# Image-force correction to the diffusion film of a charged particle

A charged particle near a conducting surface is attracted by the charge it induces there. In a diffusion film this attraction acts like a reduction of the film thickness. For a film of thickness $\delta$ the deposition velocity becomes

$$v_d=\frac{D}{\delta-\Delta},\qquad \Delta\simeq L\left[\ln\frac{\delta}{L}-\gamma_E\right]\quad (L\ll\delta),\qquad L=\frac{q^2}{16\pi\varepsilon_0 k_BT},$$

where $\gamma_E$ is Euler's constant, 0.5772. The derivation follows.

## Premises and conventions

- The wall is a flat, grounded, ideal conductor at $x=0$. The gas fills $x>0$ and has permittivity $\varepsilon_0$.
- Each particle is a point charge $q$ that keeps its charge. The particles are dilute, so they do not act on one another.
- The gas is at rest and at uniform temperature $T$. The diffusion coefficient $D$ is the same at every $x$. The image force is the only force besides gas drag and Brownian motion.
- The concentration at the film edge is held at $n(\delta)=n_\delta$. The wall captures every particle that reaches it, so $n\to0$ as $x\to0$.
- The state is steady. The flux $J$ is counted positive toward the wall, and the deposition velocity is defined as $v_d=J/n_\delta$.

## Step 1: the image energy

The field of the induced charge in the gas equals that of an image charge $-q$ at $-x$. The charge and its image are $2x$ apart, so the force component along $+x$ is

$$F(x)=-\frac{q^2}{4\pi\varepsilon_0(2x)^2}=-\frac{q^2}{16\pi\varepsilon_0x^2}.$$

With zero energy at infinite distance, $F=-dU/dx$ gives

$$U(x)=-\frac{q^2}{16\pi\varepsilon_0x},\qquad \frac{U(x)}{k_BT}=-\frac{L}{x}.$$

Thus $L$ is the distance at which the attraction energy has magnitude $k_BT$.

## Step 2: the flux equation

By the Einstein relation, a force $F$ produces the drift velocity $DF/(k_BT)$. Here that is a velocity $DL/x^2$ toward the wall. Diffusion contributes $D\,dn/dx$ to the flux toward the wall, so

$$J=D\left(\frac{dn}{dx}+\frac{L}{x^2}\,n\right).$$

In the steady state, with no source in the film, $J$ does not depend on $x$.

Since $\frac{d}{dx}e^{-L/x}=\frac{L}{x^2}e^{-L/x}$, multiplication by $e^{-L/x}$ turns the right side into a total derivative:

$$J\,e^{-L/x}=D\,\frac{d}{dx}\left(n\,e^{-L/x}\right).$$

## Step 3: the condition at the wall

Integration gives, with a constant $C$,

$$n(x)=e^{L/x}\left[C+\frac{J}{D}\int_0^x e^{-L/s}\,ds\right].$$

The integral can be bounded by writing its integrand as a derivative:

$$\int_0^x e^{-L/s}ds=\int_0^x\frac{s^2}{L}\,\frac{d}{ds}\left(e^{-L/s}\right)ds\le\frac{x^2}{L}\,e^{-L/x}.$$

The part of $n$ proportional to $J$ is therefore at most $Jx^2/(DL)$, which vanishes at the wall. The part $Ce^{L/x}$ diverges there unless $C=0$. The capture condition $n\to0$ thus fixes $C=0$.

## Step 4: the deposition velocity

Setting $x=\delta$ and $n(\delta)=n_\delta$ yields

$$v_d=\frac{J}{n_\delta}=\frac{D}{e^{L/\delta}\displaystyle\int_0^\delta e^{-L/x}dx}.$$

The denominator is an effective film thickness. Its integrand, $e^{L/\delta-L/x}$, lies between 0 and 1 for $0<x<\delta$. The effective thickness is therefore positive and smaller than $\delta$, and the attraction raises $v_d$ above $D/\delta$.

To evaluate the integral, integrate by parts:

$$\int_0^\delta e^{-L/x}dx=\delta e^{-L/\delta}-L\int_0^\delta\frac{e^{-L/x}}{x}dx.$$

The substitution $t=L/x$, for which $dx/x=-dt/t$, turns the last integral into

$$E_1(\lambda)=\int_\lambda^\infty\frac{e^{-t}}{t}dt,\qquad \lambda=\frac{L}{\delta}.$$

Multiplication by $e^{L/\delta}$ gives the result for any ratio $L/\delta$ under the stated premises:

$$v_d=\frac{D}{\delta-\Delta},\qquad \Delta=L\,e^{\lambda}E_1(\lambda).$$

## Step 5: the thick-film form

For $\lambda\ll1$, integrate $E_1$ by parts:

$$E_1(\lambda)=-e^{-\lambda}\ln\lambda+\int_\lambda^\infty e^{-t}\ln t\,dt.$$

Replacing $e^{-\lambda}$ by 1 in the first term makes an error of at most $\lambda|\ln\lambda|$. Extending the integral down to 0 makes an error of at most $\int_0^\lambda|\ln t|\,dt=\lambda(1+|\ln\lambda|)$. The completed integral is a standard one, $\int_0^\infty e^{-t}\ln t\,dt=-\gamma_E$. The prefactor $e^\lambda=1+O(\lambda)$ adds an error of the same order, so

$$e^\lambda E_1(\lambda)=-\ln\lambda-\gamma_E+O(\lambda|\ln\lambda|).$$

Multiplying by $L$ and using $-\ln\lambda=\ln(\delta/L)$ gives

$$\boxed{\Delta\simeq L\left[\ln\frac{\delta}{L}-\gamma_E\right]}$$

The logarithm comes from the long reach of the image energy. For $L\ll x\ll\delta$ the integrand of the effective thickness is $1-L/x$ to leading order. A layer from $x_1$ to $x_2$ in this range therefore shortens the film by $L\ln(x_2/x_1)$, and layers with equal ratios $x_2/x_1$ contribute equally.

The film reduction in units of the image length, $\Delta/L$, is plotted against $\delta/L$ on a logarithmic axis; it depends on no other parameter. The thick-film form is a straight line that lies below the full result and merges with it as $\delta/L$ grows. At the thin-film end the line falls below zero, while the full result stays positive.

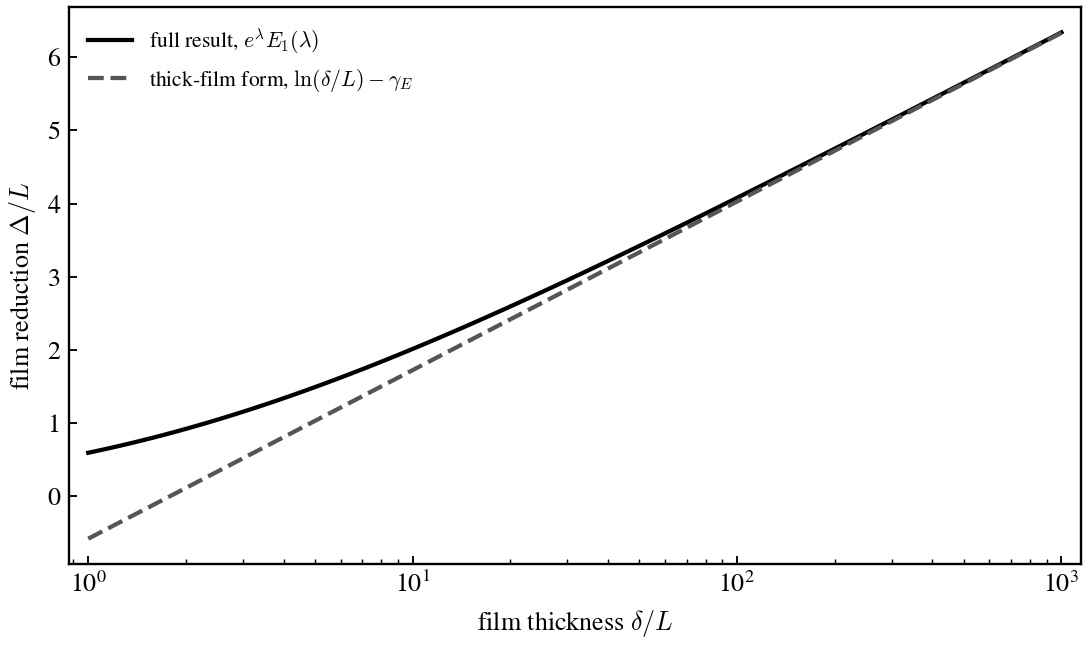

## Step 6: which concentration the velocity refers to

The definition above uses the actual concentration $n_\delta$ at the film edge. Another choice is a reservoir at zero image energy, with concentration $n_\infty$, in Boltzmann equilibrium with the film edge. Then $n_\delta=n_\infty e^{L/\delta}$, and

$$\frac{J}{n_\infty}=\frac{D}{\displaystyle\int_0^\delta e^{-L/x}dx}\simeq\frac{D}{\delta-L\left[\ln(\delta/L)+1-\gamma_E\right]}.$$

The additional 1 arises because $\delta e^{-L/\delta}\simeq\delta-L$. The two formulas describe the same flux, each divided by its own reference concentration.

## Step 7: a particle of finite radius

Let the particle be a sphere of radius $a$ whose charge is fixed and spherically symmetric, and let it have the permittivity of the gas. The force between the sphere and its mirror image is then still that between two point charges at their centres. Capture now occurs when the centre reaches $x=a$, so $n(a)=0$. Integrating the total derivative of Step 2 from $a$ to $\delta$ gives

$$v_d=\frac{D}{\delta-\Delta-\epsilon},\qquad \epsilon=e^{L/\delta}\int_0^a e^{-L/x}dx\le\frac{a^2}{L}\,e^{L/\delta-L/a}.$$

The bound is the one from Step 3. For an uncharged sphere, $L=0$, and the same integration gives $v_0=D/(\delta-a)$. When $\epsilon$ is dropped, the relative gain due to the charge is

$$\frac{v_d}{v_0}-1=\frac{\Delta-a}{\delta-\Delta}.$$

## Numerical illustration: a chromium mask layer

Consider particles of diameter 30 nm, each carrying 3 elementary charges, at 300 K. They cross a 1 mm gap of still gas between a region of fixed concentration and a chromium mask layer. The layer is modelled as the ideal conductor of the premises, and the particles as the spheres of Step 7. The diffusion coefficient is an assumed model parameter, $D=$ 6 × 10⁻⁹ m²/s.

1. **Image length.** With $q=ze$, where $z$ is the number of charges and $e$ the elementary charge, $L=$ 125 nm. The ratio $L/\delta$ is 1.25 × 10⁻⁴, so the thick-film form applies.
2. **Film reduction.** The thick-film formula gives $\Delta=$ 1053.7 nm. The expression with $E_1$ gives 1053.8 nm.
3. **Finite radius.** With $a=$ 15 nm, the bound on $\epsilon$ is 4.22 × 10⁻⁴ nm, so $\epsilon$ is dropped.
4. **Deposition velocity.** The charged particles deposit at $v_d=$ 6006.3 nm/s. Uncharged spheres of the same size and the same $D$ deposit at 6000.1 nm/s.

In this model the image force raises the deposition velocity by 0.104 %.